# Binary frames: convexity does not give a unique minimum

The attempt in Section 2 is wrong. It passes from the convexity of the negative log-likelihood to the claim that every record of bits has one best image, and it reaches two wrong answers. The model of Section 1 underlies both that attempt and the mended derivation.

## 1. Model and conventions

A jot is a small pixel that reports one bit per frame. I take $J$ jots, each read in $K$ frames of a static scene; $K=1$ is a single frame. In each frame jot $j$ collects a Poisson-distributed number of photoelectrons with mean $s_j$, its exposure. The counts are independent between jots and between frames, and the model has no dark counts and no read noise. The bit is 1 if the count reaches an integer threshold $q\ge1$, and 0 otherwise.

The $K$ bits of jot $j$ form a block with $k_j$ ones. I call the block saturated if $k_j=K$, and I call the list $(k_1,\dots,k_J)$ a record. The image has $N$ coefficients $c_0,\dots,c_{N-1}$, and the exposures are linear in them:

$$s=Gc,\qquad G_{jn}\ge0,\qquad c_n\ge0. \tag{1}$$

The mixing matrix $G$ has no zero row and no zero column. At exposure $s$ the probabilities of a 0 and of a 1 are

$$p_0(s)=e^{-s}\sum_{i=0}^{q-1}\frac{s^i}{i!},\qquad p_1(s)=1-p_0(s). \tag{2}$$

On differentiation the sum telescopes:

$$p_1'(s)=-p_0'(s)=f(s)=\frac{s^{q-1}e^{-s}}{(q-1)!}. \tag{3}$$

With $\ell_0=-\ln p_0$ and $\ell_1=-\ln p_1$, independence makes the negative log-likelihood of the bits a sum over blocks:

$$L(c)=\sum_{j=1}^{J}\phi_j(s_j),\qquad \phi_j=k_j\,\ell_1+(K-k_j)\,\ell_0. \tag{4}$$

I set $\ell_1(0)=+\infty$ and omit a term whose prefactor is zero. $L$ is finite when all coefficients are positive. A minimiser, local or global, means a point with $c\ge0$ and finite $L$. From (3),

$$\phi_j'(s)=\frac{f\,(Kp_1-k_j)}{p_0\,p_1}. \tag{5}$$

Since $p_1$ rises strictly from 0 towards 1, a block with $0<k_j<K$ has its smallest $\phi_j$ at the exposure where $p_1=k_j/K$.

**The example.** I choose $q=3$ and a row of three jots, with position $x$ in units of the jot pitch. The mean number of photoelectrons per frame and per unit length is the linear spline

$$\lambda(x)=\sum_{n=0}^{3}c_n\max(0,\,1-|x-n|),\qquad 0\le x\le3,$$

so $c_n$ is its value at node $n$. Jot $j$ covers the cell from $j-1$ to $j$. Integrating over that cell gives $s_j=(c_{j-1}+c_j)/2$, that is,

$$G=\frac12\begin{pmatrix}1&1&0&0\\0&1&1&0\\0&0&1&1\end{pmatrix}. \tag{6}$$

I use two made-up records of $K$ = 100 frames.

| Record | $k_1$ | $k_2$ | $k_3$ |
|---|---|---|---|
| A | 40 | 60 | 40 |
| B | 40 | 60 | 100 |

Let $a$ and $b$ solve $p_1(a)=k_1/K$ and $p_1(b)=k_2/K$. They are $a$ = 2.29 and $b$ = 3.11 photoelectrons per frame.

## 2. The wrong attempt

**W1.** For $q=3$ I differentiate the two single-bit terms twice:

$$\ell_0''=\frac{2s(s+2)}{(s^2+2s+2)^2},\qquad \ell_1''=\frac{s\,[(s-2)e^s+s+2]}{2\,(e^s-1-s-s^2/2)^2}. \tag{7}$$

The square bracket equals $\sum_{i\ge3}(i-2)s^i/i!$, a series of positive terms. Both curvatures are therefore positive for $s>0$.

**W2.** By the chain rule the Hessian of $L$ is

$$H=G^{\mathsf T}\,\mathrm{diag}(w_1,w_2,w_3)\,G,\qquad w_j=\phi_j''(s_j)>0. \tag{8}$$

**W3 (false).** "All the weights are positive, so $H$ is positive definite. Hence $L$ is strictly convex and has one and only one minimum, whatever the record."

**W4 (rests on W3).** If the minimum is unique, any stationary point is the reconstruction, however I find it. For record A, I try the guess $c_0=c_1$ and ask for $s=(a,b,a)$, which makes all three derivatives (5) vanish. Solving (6) from left to right gives

$$c^{\mathrm W}=(a,\;a,\;2b-a,\;3a-2b). \tag{9}$$

The entries are 2.29, 2.29, 3.93 and 0.644. All are positive and the gradient vanishes, so the guess seems confirmed.

*First wrong answer:* "The maximum-likelihood image for record A is (9). It is brightest at node 2, which exceeds node 1 by 1.64."

**W5 (rests on W3).** Record B has the same first two blocks, so I keep $c_0$, $c_1$ and $c_2$ from (9). Trusting that a minimum exists, I raise $c_3$ until no component of the gradient exceeds a tolerance $\varepsilon$ in magnitude. The two nonzero components are $\partial L/\partial c_2=\partial L/\partial c_3=-Kf(s_3)/[2p_1(s_3)]$, so I stop where

$$\frac{K f(s_3)}{2\,p_1(s_3)}=\varepsilon,\qquad c_3=2s_3-c_2. \tag{10}$$

*Second wrong answer,* obtained with $\varepsilon$ = 0.01: "The maximum-likelihood value of the last coefficient for record B is close to 22.0."

## 3. The symptom

**A symmetric record has given an asymmetric image.** Reversing the order of the coefficients exchanges $s_1$ and $s_3$ and leaves $s_2$ unchanged. Record A has $k_1=k_3$, so the reversal leaves $L$ unchanged. A unique minimiser would have to equal its own reversal, and (9) does not. Its mirror image is brightest at node 1, and both images have $L$ = 201.90.

The Hessian gives the same warning. Differentiating (5) at a point where $Kp_1=k_j$ gives

$$w_j=\frac{Kf^2}{p_0\,p_1},$$

so $w_1=w_3$ = 29.4 and $w_2$ = 19.4. The eigenvalues of (8) are then 0, 3.40, 14.7 and 21.0. A positive definite matrix has no zero eigenvalue.

**The saturated estimate follows the tolerance.** If W5 were approaching a minimum, $c_3$ would settle as I tighten $\varepsilon$. Solving (10) three times gives instead:

| $\varepsilon$ | $s_3$ | $c_3$ |
|---|---|---|
| 0.01 | 12.9 | 22.0 |
| 0.0001 | 18.2 | 32.5 |
| 0.000001 | 23.3 | 42.7 |

The left side of (10) is positive at every finite $s_3>0$ and tends to zero as $s_3\to\infty$. Every tolerance is therefore met somewhere, and the stopping point moves to infinity as $\varepsilon\to0$.

## 4. The faulty line

W1 and W2 are correct. The fault is W3, which contains two separate false inferences.

The first is that positive weights make $H$ positive definite. For a direction $d$ in coefficient space, (8) gives

$$d^{\mathsf T}Hd=\sum_j w_j\,(Gd)_j^2\ge0, \tag{11}$$

with equality when $Gd=0$. Positive weights thus make $H$ positive semidefinite, and definiteness requires in addition that $G$ have full column rank. The matrix (6) has four columns and rank 3. The condition $Gd=0$ says that neighbouring entries of $d$ are opposite, so the null space consists of the multiples of

$$v=(1,\,-1,\,1,\,-1). \tag{12}$$

The spline with these node values is a zigzag whose integral over each cell is zero. Adding it to an image changes no exposure. My guess $c_0=c_1$ fixed the amount of this zigzag, and the vanishing gradient could not test that choice.

The second false inference is that strict convexity supplies a minimum. It allows at most one, and there may be none. For a single saturated jot with $s=c_0$, the function $L=K\ell_1(c_0)$ is strictly convex by (7) and strictly decreasing by (3). It approaches zero without reaching it. This example has full rank, so the second fault is independent of the first.

## 5. The mended derivation

I now take any integer $q\ge1$ and any matrix allowed by (1), and treat convexity, existence and uniqueness separately.

### Each bit contributes a convex term

Because $p_1(0)=0$ and $p_0(\infty)=0$, equation (3) integrates to

$$p_0(s)=\int_s^\infty f(r)\,dr,\qquad p_1(s)=\int_0^s f(r)\,dr.$$

For $s>0$ I divide both by $f(s)$, substituting $r=s+u$ in the first and $r=sy$ in the second:

$$R_0=\frac{p_0}{f}=\int_0^\infty\Big(1+\frac us\Big)^{q-1}e^{-u}\,du,$$

$$R_1=\frac{p_1}{f}=\int_0^1 s\,y^{q-1}e^{s(1-y)}\,dy.$$

Then $\ell_0'=1/R_0$ and $\ell_1'=-1/R_1$, so $\ell_0''=-R_0'/R_0^2$ and $\ell_1''=R_1'/R_1^2$. Differentiating under the integral signs gives

$$\ell_0''=\frac{q-1}{s^2R_0^2}\int_0^\infty u\Big(1+\frac us\Big)^{q-2}e^{-u}\,du\;\ge0, \tag{13}$$

$$\ell_1''=\frac1{R_1^2}\int_0^1[1+s(1-y)]\,y^{q-1}e^{s(1-y)}\,dy\;>0. \tag{14}$$

Both integrands are positive inside their intervals. Hence $\ell_1$ is strictly convex for every $q\ge1$, and $\ell_0$ is strictly convex for $q\ge2$. For $q=1$, equation (2) gives the linear function $\ell_0=s$. These properties extend to $s=0$, because $\ell_0$ is continuous there and $\ell_1$ tends to $+\infty$. Each $\phi_j$ is a combination of the two with nonnegative weights and is therefore convex.

### Every local minimum is global

Take two points $c$ and $\tilde c$ with finite $L$, and let $0<\theta<1$. The point $(1-\theta)c+\theta\tilde c$ is nonnegative, and by linearity its exposures are $(1-\theta)s_j+\theta\tilde s_j$. Applying the convexity of each $\phi_j$ and summing gives

$$L\big((1-\theta)c+\theta\tilde c\big)\le(1-\theta)L(c)+\theta L(\tilde c). \tag{15}$$

So $L$ is convex in the coefficients. Suppose that $c$ is a local minimiser and that $L(\tilde c)<L(c)$. The right side of (15) is then below $L(c)$ for arbitrarily small $\theta$, which puts better points in every neighbourhood of $c$. This is a contradiction, so every local minimiser is global. The argument uses no condition on the rank of $G$ or on the record.

### When a minimum exists

I call the coefficient $c_n$ anchored if at least one unsaturated jot $j$ has $G_{jn}>0$.

Suppose that some $c_n$ is not anchored. Raising it raises at least one exposure, since its column is nonzero, and every exposure it raises belongs to a saturated block. For such a block $\phi_j=K\ell_1$ is strictly decreasing. Every point with finite $L$ can then be improved, and no minimiser exists.

Suppose instead that every coefficient is anchored. For each $n$ I pick an anchoring jot $j$, whose block contains at least one 0. All terms of (4) are nonnegative and $\ell_0$ is increasing, so

$$L(c)\ge\ell_0(s_j)\ge\ell_0(G_{jn}c_n). \tag{16}$$

The right side grows without bound with $c_n$, because $p_0\to0$. The set of $c\ge0$ with $L(c)\le L(1,\dots,1)$ is therefore bounded. It is nonempty, and it is closed because the likelihood $e^{-L}$ is continuous. By the extreme value theorem the likelihood attains its maximum on this set. Thus a minimiser of $L$ exists if and only if every coefficient is anchored.

### When the minimum is unique

For $q\ge2$ every $\phi_j$ is strictly convex. If two minimisers differed in any exposure, (15) would be strict and their midpoint would have a lower $L$. All minimisers therefore share one exposure vector $s^*$. Conversely, $L$ depends on $c$ through $Gc$ alone, so the set of minimisers is

$$\mathcal M=\{c\ge0:\;Gc=s^*\}. \tag{17}$$

If $G$ has full column rank, this set is a single point. If $G$ is rank deficient and one minimiser has all its entries positive, a small step along a null vector stays in $\mathcal M$, and there are infinitely many minimisers.

For $q=1$, strict convexity holds for the blocks with $k_j\ge1$. The midpoint argument then fixes their exposures, and full column rank of those rows of $G$ suffices for uniqueness.

**In place of W3.** For independent threshold tests on Poisson counts with exposures (1), $L$ is convex for every integer $q\ge1$, and each local minimum is global. A minimum exists if and only if every coefficient is anchored. For $q\ge2$ it then fixes the exposures, and full column rank of $G$ is sufficient for it to fix the coefficients.

## 6. The size of the error for $q=3$

### Record A: a segment of minimisers

No block is saturated, so a minimum exists. The exposures $(a,b,a)$ minimise each block separately and are reached by (9), so they are $s^*$. By (12) and (17) the minimisers are

$$c(t)=(t,\;2a-t,\;2b-2a+t,\;4a-2b-t),\qquad 0\le t\le\Delta, \tag{18}$$

with $\Delta=4a-2b$ = 2.93. The limits on $t$ come from $c_0\ge0$ and $c_3\ge0$; the two inner coefficients stay positive because $b>a$. All four images below have the same likelihood.

| Minimiser | $c_0$ | $c_1$ | $c_2$ | $c_3$ | $c_2-c_1$ |
|---|---|---|---|---|---|
| $t=0$ | 0 | 4.57 | 1.64 | 2.93 | −2.93 |
| $t=\Delta/2$, symmetric | 1.46 | 3.11 | 3.11 | 1.46 | 0 |
| $t=a$, from W4 | 2.29 | 2.29 | 3.93 | 0.644 | 1.64 |
| $t=\Delta$ | 2.93 | 1.64 | 4.57 | 0 | 2.93 |

Each coefficient that W4 reported as determined can range over an interval of width $\Delta$. The mean of the spline is the same along the segment, $\bar\lambda=(2a+b)/3$ = 2.56, and the width is 115 percent of it. The contrast $c_2-c_1=2t-\Delta$ runs from $-\Delta$ to $+\Delta$, so the record does not determine even its sign.

The plot below shows the spline $\lambda(x)$ for the four minimisers of the table, all with $q=3$ and $L$ = 201.90 for record A. The images cross at the centre of each cell, where the spline equals that jot's exposure, $a$ = 2.29 in the outer cells and $b$ = 3.11 in the middle one. The record fixes only these three values, and the brightest point moves from node 1 at $t=0$ to node 2 at $t=\Delta$.

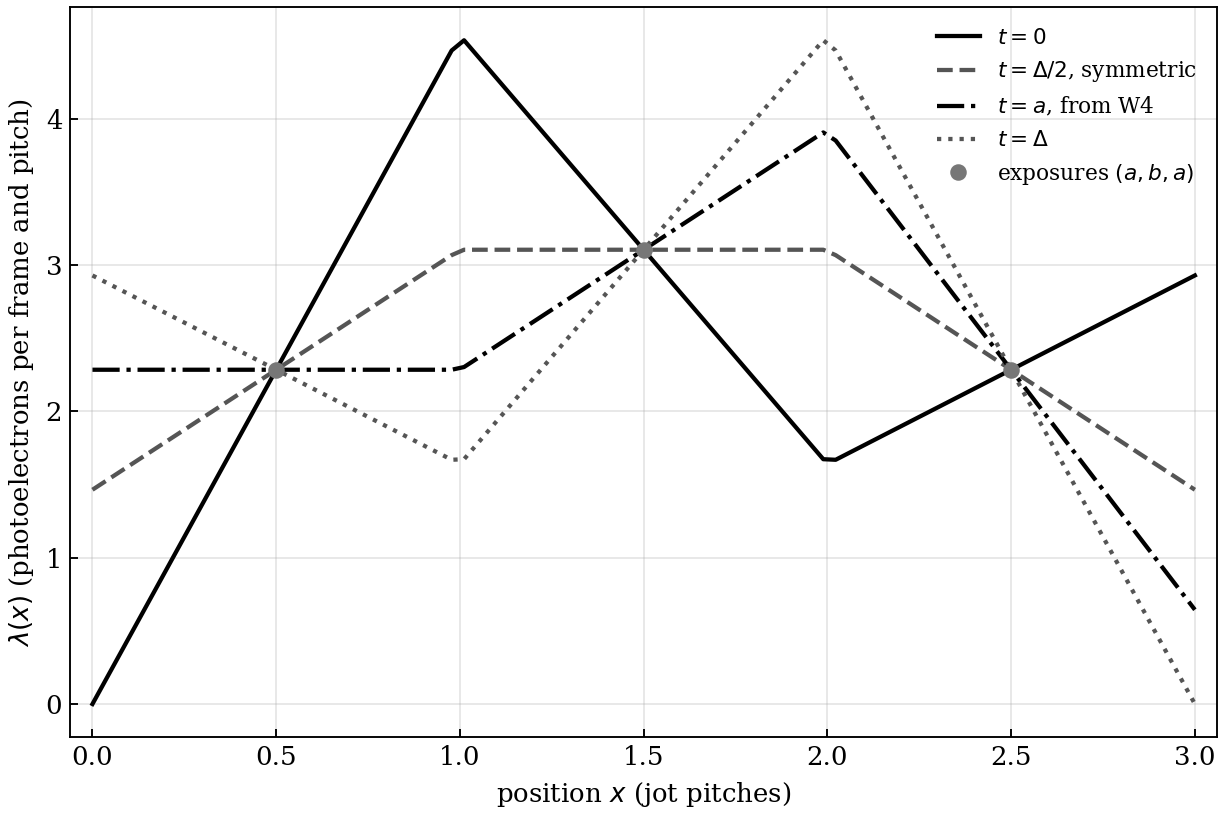

To measure the error over the whole image, I use the fact that two minimisers differ by $t-\tilde t$ times the zigzag. Within a cell, with local coordinate $y$ from 0 to 1, the zigzag is $\pm(1-2y)$ and has mean square $1/3$. The root-mean-square difference of the two images is therefore $|t-\tilde t|/\sqrt3$. The minimiser farthest from (9) is $t=0$, at a distance $a/\sqrt3$ = 1.32, or 52 percent of the mean level.

More frames with the same fractions of ones multiply $L$ by a constant. They leave $a$, $b$ and $\Delta$ unchanged, so they do not shorten the segment.

### Record B: no minimiser

The coefficient $c_3$ contributes to jot 3 alone, and that block is saturated, so $c_3$ is not anchored. The infimum of $L$ is $L_{\inf}=\phi_1(a)+\phi_2(b)$ = 134.60. Along the path of W5,

$$L-L_{\inf}=K\ell_1(s_3),\qquad e^{-(L-L_{\inf})}=p_1(s_3)^K. \tag{19}$$

At the reported value $c_3$ = 22.0 the excess $L-L_{\inf}$ is 0.0233, and every larger $c_3$ fits better. The error of the second answer has no finite bound: it reports a finite optimum where the likelihood keeps rising. Imposing a ceiling $c_n\le c_{\max}$ restores a minimum, but every minimiser then has $c_3=c_{\max}$, the value I imposed.

What (19) does give is a one-sided limit. With the first three coefficients held as in W5, the likelihood is at least a chosen fraction 0.05 of its supremum when $s_3$ is at least 7.01, that is, when $c_3$ is at least 10.1.

### Two checks on the mended conditions

Full rank does not replace anchoring. If I split each jot into two halves, the cell between nodes $n$ and $n+1$ gives the exposures $(3c_n+c_{n+1})/8$ and $(c_n+3c_{n+1})/8$. This pair of equations has determinant $1/8$, so the exposures fix both coefficients and the new matrix has rank 4. There is now at most one minimiser. If both halves of the last cell are saturated, however, $c_3$ is not anchored and there is none.

Conversely, rank deficiency and saturation do not by themselves exclude a unique minimum. I return to (6) and take the record (40, 100, 40), with the middle block saturated. Jots 1 and 3 anchor all four coefficients, so a minimiser exists. If it had $c_0>0$, transferring that amount to $c_1$ would keep $s_1$, raise $s_2$ and lower $L$. Hence $c_0=0$, and likewise $c_3=0$.

Two minimisers differ by a multiple of $v$, whose first entry is nonzero, so here they coincide. The unique minimiser equals its own reversal and has the form $(0,2\sigma,2\sigma,0)$, with exposures $(\sigma,2\sigma,\sigma)$. Stationarity in $\sigma$ requires

$$\phi_1'(\sigma)+K\ell_1'(2\sigma)=0,$$

which gives $c_1=c_2$ = 5.21. For this record the constraint $c\ge0$ reduces the set (17) to one point, although the Hessian is singular.